Rosenfeld formula, rotatory-strength sum rule and Drude limit

1. Premises and conventions

I use SI units, write e > 0 for the elementary charge and label Cartesian components by a and b. A real monochromatic quantity is F(t) = F e^(−iωt) + c.c., so a time derivative multiplies the amplitude F by −iω.

P1. The nuclei are clamped. The electrons obey H = Σᵢ pᵢ²/(2mₑ) + U, where U is a real, spin-independent function of their positions. The ground state |0⟩, of energy E₀, is a nondegenerate singlet. The excited states |n⟩ have energies E₀ + ħωₙ with 0 < ω₁ ≤ ω₂ ≤ …, and together with |0⟩ they form a complete orthonormal set. The symbol Σₙ runs over the excited states and includes the integral over the continuum.

P2. The light is switched on adiabatically and has 0 < ω < ω₁. I work to first order in the field and through first order in the ratio of molecular size to wavelength.

P3. The sample consists of identical, randomly oriented neutral molecules of number density N. Each feels the macroscopic magnetic field B and the Lorentz local field E + P/(3ε₀), where P is the polarisation.

The electric dipole, magnetic dipole and second-moment operators are

μ = −e Σᵢ rᵢ,   m = −(e/2mₑ) Σᵢ rᵢ × pᵢ,   Θ_ab = −e Σᵢ r_ia r_ib.   (1)

The nuclei add constants to μ and Θ, which have no transition matrix elements, and the spin moment annihilates a singlet, so I omit both. I take ⟨0|μ²|0⟩ and ⟨0|m²|0⟩ to be finite. Under P2 the multipole coupling to the fields at the molecular origin is

V(t) = −μ·E − m·B − ½ Σ_ab Θ_ab ∂E_b/∂x_a.   (2)

Each factor m or Θ counts as one order in size over wavelength. I therefore keep the responses that contain μ twice, or μ together with one of m and Θ.

Because H is real, I choose real eigenfunctions. The matrix elements of μ are then real, and those of m are imaginary, since p = −iħ∇. The element ⟨0|m|0⟩ is imaginary and, m being Hermitian, also real, so it vanishes. I define real tensors S(n) and their traces, the rotatory strengths Rₙ, by

⟨0|μ_a|n⟩⟨n|m_b|0⟩ = i S_ab(n),   Rₙ = Tr S(n) = Im(⟨0|μ|n⟩·⟨n|m|0⟩).   (3)

2. The linear response function

I take a perturbation −Y F(t) with Hermitian Y and ask for the change of an observable X. Up to an overall phase, the state to first order is |0⟩ + Σₙ cₙ(t) e^(−iωₙt)|n⟩. Projecting the Schrödinger equation on ⟨n| gives

iħ dcₙ/dt = −⟨n|Y|0⟩ F(t) e^(iωₙt).

Adiabatic switching removes the lower limit of the time integral, which leaves

cₙ = (⟨n|Y|0⟩/ħ) [F e^(i(ωₙ−ω)t)/(ωₙ − ω) + F* e^(i(ωₙ+ω)t)/(ωₙ + ω)].   (4)

The change of ⟨X⟩ is Σₙ cₙ e^(−iωₙt)⟨0|X|n⟩ + c.c. Its part proportional to e^(−iωt) comes from the first term of cₙ and from the conjugate of the second. That part has the amplitude χ(X,Y) F, with

χ(X,Y) = (1/ħ) Σₙ [⟨0|X|n⟩⟨n|Y|0⟩/(ωₙ − ω) + ⟨0|Y|n⟩⟨n|X|0⟩/(ωₙ + ω)].   (5)

For X = μ_a and Y = m_b the two numerators are iS_ab and −iS_ab. Exchanging X and Y exchanges the numerators. Since 1/(ωₙ − ω) − 1/(ωₙ + ω) = 2ω/(ωₙ² − ω²), I obtain

χ(μ_a,m_b) = −iG′_ab,   χ(m_b,μ_a) = +iG′_ab,
G′_ab(ω) = −(2ω/ħ) Σₙ S_ab(n)/(ωₙ² − ω²).   (6)

3. Orientational average and the Rosenfeld formula

Averaging over all orientations replaces a second-rank tensor by one third of its trace times the unit tensor. It replaces a third-rank tensor by its totally antisymmetric part. The responses that link μ and Θ are third-rank tensors symmetric in the two indices of Θ, so their averages vanish.

For X and Y both components of μ, the numerators in (5) are equal, and the average is the mean polarisability

αₑ(ω) = (2/(3ħ)) Σₙ ωₙ |⟨0|μ|n⟩|²/(ωₙ² − ω²).   (7)

I write the average of G′_ab as −ωβ δ_ab. Equations (3) and (6) then give the Rosenfeld formula,

β(ω) = −Tr G′(ω)/(3ω) = (2/(3ħ)) Σₙ Rₙ/(ωₙ² − ω²).   (8)

By (6), the averaged induced moments have the amplitudes αₑE + iωβB and −iωβE. In terms of time derivatives,

μ_ind = αₑE − β ∂B/∂t,   m_ind = β ∂E/∂t.   (9)

Under a reflection μ transforms as a polar vector and m as an axial vector, so their scalar product changes sign. Mirror-image molecules thus have the same ωₙ and opposite β, and β vanishes for a molecule that can be superposed on its mirror image.

I can also obtain β without the excited states. Under P2 the operators H − E₀ ∓ ħω are invertible, so the linear equations

(H − E₀ − ħω)|x_a⟩ = μ_a|0⟩,   (H − E₀ + ħω)|y_a⟩ = μ_a|0⟩

define six response vectors. Expanding them in eigenstates gives Σ_a ⟨x_a|m_a|0⟩ = (i/ħ) Σₙ Rₙ/(ωₙ − ω), and the same with ωₙ + ω for y_a. The ground-state term drops out because ⟨0|m|0⟩ = 0. Subtraction and comparison with (8) give

β = (1/(3ω)) Im Σ_a (⟨x_a|m_a|0⟩ − ⟨y_a|m_a|0⟩).   (10)

4. Sum rule and independence of the origin

The Cauchy–Schwarz inequality bounds Σₙ |Rₙ| by the square root of ⟨0|μ²|0⟩⟨0|m²|0⟩. The sum of the rotatory strengths therefore converges absolutely, and so does (8) for ω < ω₁.

I add the vanishing ground-state term to Σₙ Rₙ and use completeness. For Hermitian operators, the imaginary part of the expectation value of a product is the expectation value of the commutator divided by 2i. Hence

Σₙ Rₙ = Im ⟨0|μ·m|0⟩ = (1/(2i)) Σ_a ⟨0|[μ_a, m_a]|0⟩.

The component μ_x contains the coordinates xᵢ, while m_x is built from yᵢp_iz − zᵢp_iy, which commutes with every xⱼ. The same argument holds for the y and z components. All three commutators vanish, and I have the sum rule

Σₙ Rₙ = 0.   (11)

If any rotatory strength is nonzero, both signs must occur. The sum rule also lets me subtract 1/(ω₁² − ω²) from every factor 1/(ωₙ² − ω²) in (8):

β = −(2/(3ħ)) Σₙ Rₙ (ωₙ² − ω₁²)/[(ωₙ² − ω²)(ω₁² − ω²)].   (12)

The same subtraction works with any other excitation frequency in place of ω₁. A nonzero β thus requires rotatory strength at two or more distinct frequencies.

Next I move the origin by a vector s. The transition elements of μ stay the same, and m gains (e/2mₑ) s × Σᵢ pᵢ. By P1, pᵢ = (imₑ/ħ)[H, rᵢ], so ⟨n|Σᵢ pᵢ|0⟩ = −(imₑωₙ/e)⟨n|μ|0⟩. The change of Rₙ is then

−(ωₙ/2) ⟨0|μ|n⟩·(s × ⟨n|μ|0⟩) = 0,

because the two real dipole vectors in the triple product are equal. Each Rₙ, and with it β, is independent of the origin.

5. From β to the specific rotation

From here on E is the macroscopic field. By P3 and (9),

P = Nαₑ[E + P/(3ε₀)] − Nβ ∂B/∂t.

I assume Nαₑ < 3ε₀ and define f = 1/(1 − Nαₑ/(3ε₀)) and the mean refractive index nᵣ by nᵣ² = 1 + fNαₑ/ε₀. These definitions give f = 1 + fNαₑ/(3ε₀) = (nᵣ² + 2)/3. To zeroth order in β the local field is fE. To first order in β, the polarisation and the magnetisation Mᵥ are therefore

P = ε₀(nᵣ² − 1)E − g ∂B/∂t,   Mᵥ = g ∂E/∂t,   g = fNβ.   (13)

For amplitudes, Faraday's law reads B = ∇×E/(iω), so the displacement is D = ε₀E + P = ε₀nᵣ²E + g∇×E. Without free currents the Ampère–Maxwell law is ∇×(B/μ₀ − Mᵥ) = −iωD. I insert B, Mᵥ and D and multiply by iωμ₀:

∇×∇×E = (nᵣω/c)² E + 2μ₀gω² ∇×E.   (14)

Half of the last term comes from P and half from Mᵥ.

For propagation along z I try the circular waves (1, ±i, 0) e^(ikz), for which ∇×E = ±kE. With the upper sign, the field at a fixed point turns anticlockwise for an observer facing the source. I call this wave left circular (L) and the other right circular (R). Equation (14) becomes k² ∓ 2μ₀gω²k − (nᵣω/c)² = 0, and its positive roots are

k_L = k₀ + δ,   k_R = k₀ − δ,   δ = μ₀gω²,   k₀ = √((nᵣω/c)² + δ²).   (15)

A wave polarised along x at z = 0 is an equal mixture of the two. After a path l it is

½(1, i, 0) e^(ik_L l) + ½(1, −i, 0) e^(ik_R l) = e^(ik₀l) (cos δl, −sin δl, 0).

For δ > 0 the plane of polarisation has turned clockwise for the observer facing the source, and I count this sense as positive. The angle in radians is

φ = δl = μ₀fNβω²l.   (16)

I define the specific rotation as [α] = φ/(ρl), where ρ = NM/N_A is the mass concentration and M the molar mass. With the wavenumber ν = 1/λ = ω/(2πc), where λ is the vacuum wavelength, and with μ₀ε₀c² = 1,

[α] = fμ₀N_A ω²β/M = 16π³N_A f ν² [β/(4πε₀)]/M.   (17)

The quantity β/(4πε₀) is a length to the fourth power, and I write β_au = β/(4πε₀a₀⁴) for its value in bohr⁴. The hartree satisfies E_h = e²/(4πε₀a₀) = ħ²/(mₑa₀²). It follows that β_au = (2/3) Σₙ Rₙ/(ωₙ² − ω²) when Rₙ is measured in e²a₀ħ/mₑ and frequencies in E_h/ħ. With ν in cm⁻¹, M in g/mol and [α] in deg dm⁻¹ (g/cm³)⁻¹, the factor 16π³N_A a₀⁴ becomes a pure number, and

[α] = 1.342 × 10⁻⁴ × β_au ν² (nᵣ² + 2)/(3M).   (18)

6. Drude form and long-wavelength limit

I set λₙ = 2πc/ωₙ, so that ω²/(ωₙ² − ω²) = λₙ²/(λ² − λₙ²). Inserting (8) in (17) gives the Drude form

[α]/f = Σₙ Aₙ/(λ² − λₙ²),   Aₙ = 2μ₀N_A Rₙλₙ²/(3ħM),   (19)

valid under P1 to P3 for λ > λ₁. The sum rule now reads Σₙ Aₙ/λₙ² = 0.

To isolate the long-wavelength behaviour I use the identity

1/(λ² − λₙ²) = 1/λ² + λₙ²/[λ²(λ² − λₙ²)].

Since λₙ ≤ λ₁ for every state, it yields

|[α]/f − A/λ²| ≤ (Σₙ |Aₙ|λₙ²)/[λ²(λ² − λ₁²)],   A = Σₙ Aₙ.   (20)

The right side falls as 1/λ⁴. Provided that β(0) ≠ 0, I arrive at the Drude limit

[α]/f → A/λ² for λ ≫ λ₁,   A = 4π²c²μ₀N_A β(0)/M.   (21)

The sum rule does not force A to vanish, because A weights each Rₙ by 1/ωₙ². By (7), f tends to a constant as ω → 0, so [α] itself falls as 1/λ² in this limit.

The next term in the expansion of (19) is (Σₙ Aₙλₙ²)/λ⁴. A single Drude term reproduces both orders if I choose

[α]/f ≈ A/(λ² − λ_c²),   λ_c² = (Σₙ Aₙλₙ²)/A.   (22)

The weights Aₙ/A have both signs, so λ_c² need not lie within the range of the λₙ².

7. Illustration: a two-oscillator model of 2,3-pentadiene

I represent one enantiomer of CH₃–CH=C=CH–CH₃ by two coupled oscillators, one for each CH–CH₃ end of the C=C=C axis. This construction and its parameters are assumed, so the results belong to the model.

The axis is z, and the oscillators are centred at s₁ = (0, 0, −d/2) and s₂ = (0, 0, d/2). Each is a charge −e of mass mₑ, displaced by qᵢ from a fixed charge +e along the unit vector

u₁ = (sin θ cos(τ/2), −sin θ sin(τ/2), −cos θ),
u₂ = (sin θ cos(τ/2), sin θ sin(τ/2), cos θ).

Here θ is the tilt from the outward axis and τ is the twist between the two ends. The reflection y → −y reverses τ and produces the other enantiomer.

I give both oscillators the frequency Ω and couple them as point dipoles. The angular factor of that interaction is u₁·u₂ − 3u_1z u_2z = sin²θ cos τ + 2cos²θ, so

H = (p₁² + p₂²)/(2mₑ) + ½mₑΩ²(q₁² + q₂²) + mₑκq₁q₂,
κ = e²(sin²θ cos τ + 2cos²θ)/(4πε₀mₑd³).   (23)

The normal coordinates (q₁ ± q₂)/√2 have the frequencies ω± = √(Ω² ± κ). For |κ| < Ω² the ground state is nondegenerate and the eigenfunctions can be chosen real. The moments are μ = −e Σᵢ qᵢuᵢ and m = −(e/2mₑ) Σᵢ pᵢ sᵢ × uᵢ. Their matrix elements are real and imaginary respectively, so the derivation of (8) carries over.

Being linear in the normal coordinates, μ connects the ground state to the two one-quantum states |±⟩ and to no others. The harmonic-oscillator matrix elements are

⟨±|q₁|0⟩ = ±⟨±|q₂|0⟩ = √(ħ/(4mₑω±)),   ⟨±|pᵢ|0⟩ = imₑω±⟨±|qᵢ|0⟩.

In the product (3) the frequency cancels:

R± = (e²ħ/(8mₑ)) (u₁ ± u₂)·(s₁ × u₁ ± s₂ × u₂).

The terms uᵢ·(sᵢ × uᵢ) vanish. The two cross products add up to −(s₂ − s₁)·(u₁ × u₂) = −d sin²θ sin τ, which gives

R± = ∓R₀,   R₀ = e²ħd sin²θ sin τ/(8mₑ).   (24)

The two strengths obey (11), contain the positions through s₂ − s₁ and change sign with τ. Equation (8) becomes

β = 4κR₀/[3ħ(ω₋² − ω²)(ω₊² − ω²)].   (25)

I check (25) without using eigenstates. By Ehrenfest's theorem the mean displacements in a uniform field obey mₑ Σⱼ (K − ω²)ᵢⱼ qⱼ = −e uᵢ·E, where the matrix K has Ω² on its diagonal and κ off it. I insert the solution in m = −(e/2) Σᵢ (dqᵢ/dt) sᵢ × uᵢ, average over orientations and compare with (9):

β = (e²/(6mₑ)) Σᵢⱼ [(K − ω²)⁻¹]ᵢⱼ (sᵢ × uᵢ)·uⱼ.   (26)

The terms with i = j vanish, and the off-diagonal element of the inverse is −κ/[(ω₋² − ω²)(ω₊² − ω²)]. With the sum of cross products found above, (26) reproduces (25).

For the numbers I assume ħΩ = 10 eV, d = 3 Å, θ = 60° and τ = 90°. I take the dilute-gas limit f = 1. The given atomic masses, 12.011 amu for C and 1.008 amu for H, make M = 68.12 g/mol for C₅H₈.

Equation (23) gives κ/Ω² = 0.0203. The lower state lies at ħω₋ = 9.898 eV, or λ₋ = 125.3 nm, and the upper at ħω₊ = 10.10 eV, or λ₊ = 122.7 nm. Their rotatory strengths are R₋ = −R₊ = 0.531 e²a₀ħ/mₑ. At the shortest wavelength I use, 355 nm, ω/ω₋ = 0.353 and 2πd/λ = 0.0053, in keeping with P2.

The Drude coefficient is A = 2.10 × 10⁷ deg dm⁻¹ (g/cm³)⁻¹ nm². Because A± is proportional to ∓λ±², equation (22) gives λ_c² = λ₋² + λ₊². Thus λ_c = 175 nm, which is longer than either transition wavelength. In the table the last three columns are in deg dm⁻¹ (g/cm³)⁻¹.

λ (nm) | β_au (bohr⁴) | [α] from (18) | A/λ² | A/(λ² − λ_c²)
355 | 0.1384 | 216.4 | 166.8 | 220.6
589 | 0.1168 | 66.34 | 60.59 | 66.48
1064 | 0.1096 | 19.08 | 18.57 | 19.08
3000 | 0.1070 | 2.343 | 2.335 | 2.343

By (25), the ratio of [α] to its Drude limit is β(ω)/β(0) = 1/[(1 − λ₋²/λ²)(1 − λ₊²/λ²)], with the static value β_au(0) = 0.1067. The rotation exceeds A/λ² by 30% at 355 nm, by 9.5% at 589 nm and by 0.34% at 3000 nm. In every row the single Drude term (22) lies closer to [α] than A/λ² does.

The rotation of the model merges with the straight line A/λ² at long wavelengths and rises above it at short ones, as the logarithmic plot shows for f = 1 and the same ħΩ, d, θ and τ. The single Drude term (22) follows [α] to shorter wavelengths than A/λ² does. Where I continue the curves below the tabulated range it overshoots increasingly, because its pole at λ_c = 175 nm is reached before the first transition of the model at λ₋ = 125.3 nm.

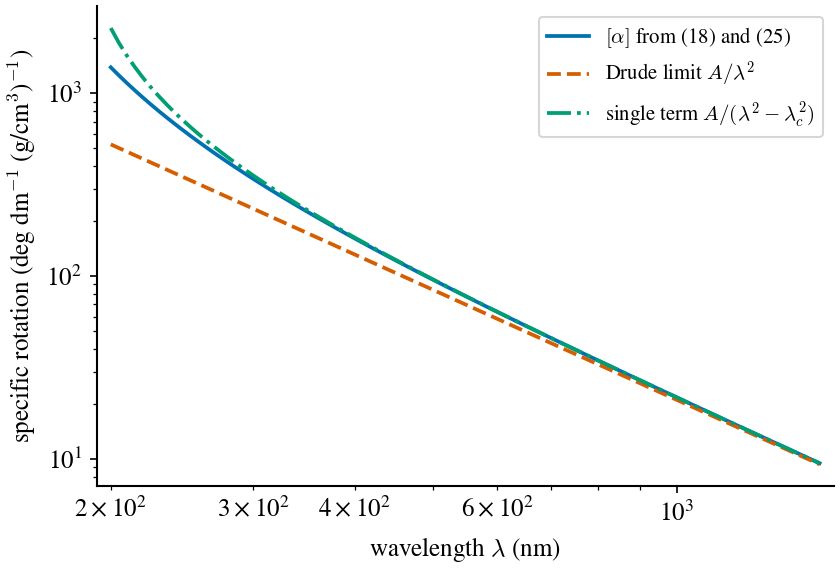

At 589 nm the lower state contributes 1593 and the upper state −1527 deg dm⁻¹ (g/cm³)⁻¹ to (19). A sum cut off after the lower state would violate (11) and overestimate the rotation by a factor of 24. With both states included, the model has [α] = +66.3 deg dm⁻¹ (g/cm³)⁻¹ at this wavelength, and its mirror image has −66.3 deg dm⁻¹ (g/cm³)⁻¹.